# Quantum limit for resolving two incoherent point sources

Two equal point sources lie at $x=\pm s/2$, and we want their separation $s>0$. The result, built below in six problems, is that no measurement on $N$ photons yields more Fisher information about $s$ than $N/(4\sigma^2)$, that sorting the light into Hermite-Gauss modes reaches this value at every $s>0$, and that a camera image yields $Ns^2/(8\sigma^4)$ to leading order as $s\to0$.

**Premises and conventions**

- Lengths are object-plane lengths: image coordinates are divided by the magnification.
- The midpoint of the pair and the direction of the $x$ axis through both sources are known. The point-spread function factorises in $x$ and $y$, so the $y$ factor does not depend on $s$ and drops out.
- The amplitude point-spread function is the real, normalised Gaussian
$$\psi(x)=(2\pi\sigma^2)^{-1/4}e^{-x^2/(4\sigma^2)} ,$$
so $\sigma$ is the standard deviation of the intensity $G(x)=\psi(x)^2$.
- The sources are weak and mutually incoherent. We condition on $N$ detected photons, take them as independent, and take $N$ to carry no information about $s$. Each photon has the state
$$\rho=\tfrac12\left(|\psi_+\rangle\langle\psi_+|+|\psi_-\rangle\langle\psi_-|\right),\qquad \psi_\pm(x)=\psi(x\mp s/2).$$
- A measurement with outcome probabilities $p_y(s)$ has Fisher information per photon
$$F=\sum_{y:\,p_y>0}\frac{(\partial_s p_y)^2}{p_y},$$
with an integral in place of the sum for continuous outcomes. Under the usual regularity conditions, the Cramér–Rao theorem gives $\mathrm{Var}(\hat s)\ge 1/(NF)$ for an unbiased estimator $\hat s$.
- The quantum Fisher information $F_Q$ is the maximum of $F$ over all measurements (Braunstein–Caves theorem). It is additive for independent photons.

## Problem 1: What does a camera record?

Find the position distribution $p(x)$ of one photon and its logarithmic derivative with respect to $s$.

**Solution.** Incoherent sources add in intensity:
$$p(x)=\tfrac12\left[G(x-s/2)+G(x+s/2)\right].$$
Expanding the squares in the exponents gives
$$p(x)=G(x)\,e^{-s^2/(8\sigma^2)}\cosh\frac{xs}{2\sigma^2}.$$
Differentiating the logarithm,
$$\partial_s\ln p=\frac{x}{2\sigma^2}\tanh\frac{xs}{2\sigma^2}-\frac{s}{4\sigma^2}.$$

## Problem 2: How much does the camera know at small separation?

Find the leading form of the direct-imaging information $F_{\rm dir}$ as $s\to0$.

**Solution.** The information is the mean square of the logarithmic derivative:
$$F_{\rm dir}=\int_{-\infty}^{\infty}p(x)\,(\partial_s\ln p)^2\,dx .$$
For small $s$ we have $\tanh u\to u$, so
$$\partial_s\ln p\to\frac{s}{4\sigma^2}\left(\frac{x^2}{\sigma^2}-1\right),\qquad p\to G.$$
The limit may be taken inside the integral. Since $|\tanh u|\le|u|$, for $0<s\le\sigma$ the integrand divided by $s^2$ is at most
$$\frac{G(x)}{16\sigma^4}\cosh\frac{x}{2\sigma}\left(1+\frac{x^2}{\sigma^2}\right)^2,$$
which is integrable.

For a Gaussian, $\langle x^2\rangle=\sigma^2$ and $\langle x^4\rangle=3\sigma^4$, so the mean of $(x^2/\sigma^2-1)^2$ is $3-2+1=2$. Therefore
$$F_{\rm dir}\simeq\frac{s^2}{16\sigma^4}\cdot2=\frac{s^2}{8\sigma^4}\qquad(s\to0).$$
For $N$ photons this is $Ns^2/(8\sigma^4)$. The corresponding bound on the standard deviation, $\sqrt8\,\sigma^2/(s\sqrt N)$, diverges as the sources merge.

## Problem 3: What is the ceiling for any measurement?

Show that every measurement obeys $F\le1/(4\sigma^2)$.

**Solution.** Describe the measurement by positive operators $E_y$ with $\sum_yE_y=1$. Then
$$p_y=\tfrac12\sum_\pm\langle\psi_\pm|E_y|\psi_\pm\rangle,\qquad
\partial_sp_y=\sum_\pm\mathrm{Re}\,\langle\partial_s\psi_\pm|E_y|\psi_\pm\rangle .$$
The Cauchy–Schwarz inequality, applied to the pair of states together, gives
$$(\partial_sp_y)^2\le\left(\sum_\pm\langle\partial_s\psi_\pm|E_y|\partial_s\psi_\pm\rangle\right)\left(\sum_\pm\langle\psi_\pm|E_y|\psi_\pm\rangle\right).$$
The last bracket is $2p_y$. Dividing by $p_y$ and summing over outcomes,
$$F\le2\sum_\pm\langle\partial_s\psi_\pm|\partial_s\psi_\pm\rangle .$$

Each source moves by half of any change in $s$, so $\partial_s\psi_\pm=\mp\tfrac12\psi'(x\mp s/2)$. From $\psi'=-x\psi/(2\sigma^2)$,
$$\int_{-\infty}^{\infty}\psi'^2\,dx=\frac{\sigma^2}{4\sigma^4}=\frac1{4\sigma^2}.$$
Each of the two norms is thus $1/(16\sigma^2)$, and
$$F\le2\cdot2\cdot\frac1{16\sigma^2}=\frac1{4\sigma^2}.$$

## Problem 4: Which measurement reaches the ceiling?

Sort each photon into the Hermite-Gauss modes centred on the midpoint,
$$\phi_q(x)=\frac{1}{\sqrt{2^q q!}}\,H_q\!\left(\frac{x}{\sqrt2\,\sigma}\right)\psi(x),\qquad q=0,1,2,\dots,$$
and record $q$. Find the distribution of $q$ and its Fisher information.

**Solution.** The shifted amplitude is
$$\psi(x\mp s/2)=\psi(x)\exp\left(\pm\frac{xs}{4\sigma^2}-\frac{s^2}{16\sigma^2}\right).$$
Use the generating function $e^{2zt-t^2}=\sum_qH_q(z)t^q/q!$ with $z=x/(\sqrt2\sigma)$ and $t=\pm s/(4\sqrt2\,\sigma)$. The linear terms agree, and $t^2=s^2/(32\sigma^2)$ accounts for half of the constant exponent. What remains is
$$\psi_\pm=e^{-Q/2}\sum_q\frac{(\pm\sqrt Q)^q}{\sqrt{q!}}\,\phi_q,\qquad Q=\frac{s^2}{16\sigma^2}.$$
Squaring the coefficients removes the sign, so both sources give the same Poisson distribution:
$$P_q=e^{-Q}\frac{Q^q}{q!}.$$

Its logarithmic derivative with respect to $Q$ is $q/Q-1$, with mean square $1/Q$ because the variance of $q$ is $Q$. Changing the parameter from $Q$ to $s$,
$$F_{\rm HG}=\frac1Q\left(\frac{dQ}{ds}\right)^2=\frac{16\sigma^2}{s^2}\left(\frac{s}{8\sigma^2}\right)^2=\frac1{4\sigma^2}.$$
This equals the ceiling of Problem 3. Hence, for $N$ photons,
$$N F_Q=\frac{N}{4\sigma^2}\qquad\text{for every }s>0,$$
and the limit $s\to0^+$ has the same value. By contrast, $F_{\rm dir}/F_Q\simeq s^2/(2\sigma^2)$ vanishes in that limit.

The separation $s$, in units of $\sigma$, is varied in the plot of the information per photon relative to $F_Q$; in these scaled quantities the curves are the same for every $\sigma$. Mode sorting stays at the ceiling throughout, while direct imaging follows its small-$s$ form at close separations, then falls below that form and approaches the ceiling when the sources are several $\sigma$ apart.

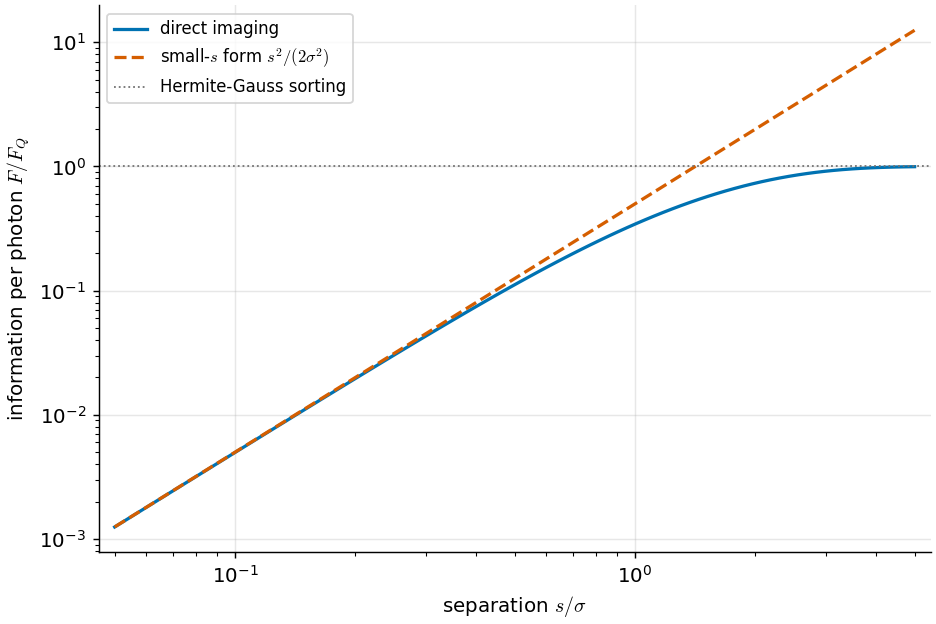

## Problem 5: How do we turn mode counts into a separation?

Construct an estimator from the recorded indices and find its variance for large $N$ at fixed $s>0$.

**Solution.** The sample mean $\bar q$ has mean $Q$ and variance $Q/N$. Inverting $Q=s^2/(16\sigma^2)$ suggests
$$\hat s=4\sigma\sqrt{\bar q}.$$
Linearising around $\bar q=Q$ gives the leading variance
$$\mathrm{Var}(\hat s)\simeq\left(\frac{2\sigma}{\sqrt Q}\right)^2\frac QN=\frac{4\sigma^2}{N}.$$
This is $1/(NF_Q)$, so the estimator attains the quantum limit asymptotically.

## Problem 6: Two CdSe quantum dots 50 nm apart

Model the dots as two equally bright, mutually incoherent point emitters satisfying the premises above. Take an assumed width $\sigma=$ 100 nm and an assumed number $N=$ 10000 of detected photons. Compare the two measurements, and find the photon numbers for which the Cramér–Rao bound on the standard deviation is 1 nm.

**Solution.** The ratio $d=s/\sigma$ is 0.500. At this finite separation we evaluate the camera's information from Problem 1 without the small-$s$ expansion. With $u=x/\sigma$,
$$F_{\rm dir}=\frac1{\sigma^2}\int_{-\infty}^{\infty}\frac{e^{-u^2/2-d^2/8}}{\sqrt{2\pi}}\cosh\frac{ud}{2}\left(\frac u2\tanh\frac{ud}{2}-\frac d4\right)^2du .$$
The bounds on the standard deviation follow from $1/\sqrt{NF}$:

| Measurement | $F$ per photon (nm⁻²) | Bound for $N$ photons (nm) | Photons for the target |
|---|---|---|---|
| Direct imaging | 2.79 × 10⁻⁶ | 5.99 | 3.59 × 10⁵ |
| Hermite-Gauss sorting | 2.50 × 10⁻⁵ | 2 | 40000 |

The leading small-$s$ formula of Problem 2 would put the direct-imaging bound at 5.66 nm, below the value from the full integral.

In the sorter, the mean mode index is $Q=$ 0.0156. Of the $N$ photons, an expected $N(1-e^{-Q})=$ 155 leave the fundamental mode $q=0$.

For this model pair, mode sorting supplies 8.97 times the information of direct imaging per photon. Direct imaging therefore needs that factor more photons to reach the same Cramér–Rao bound.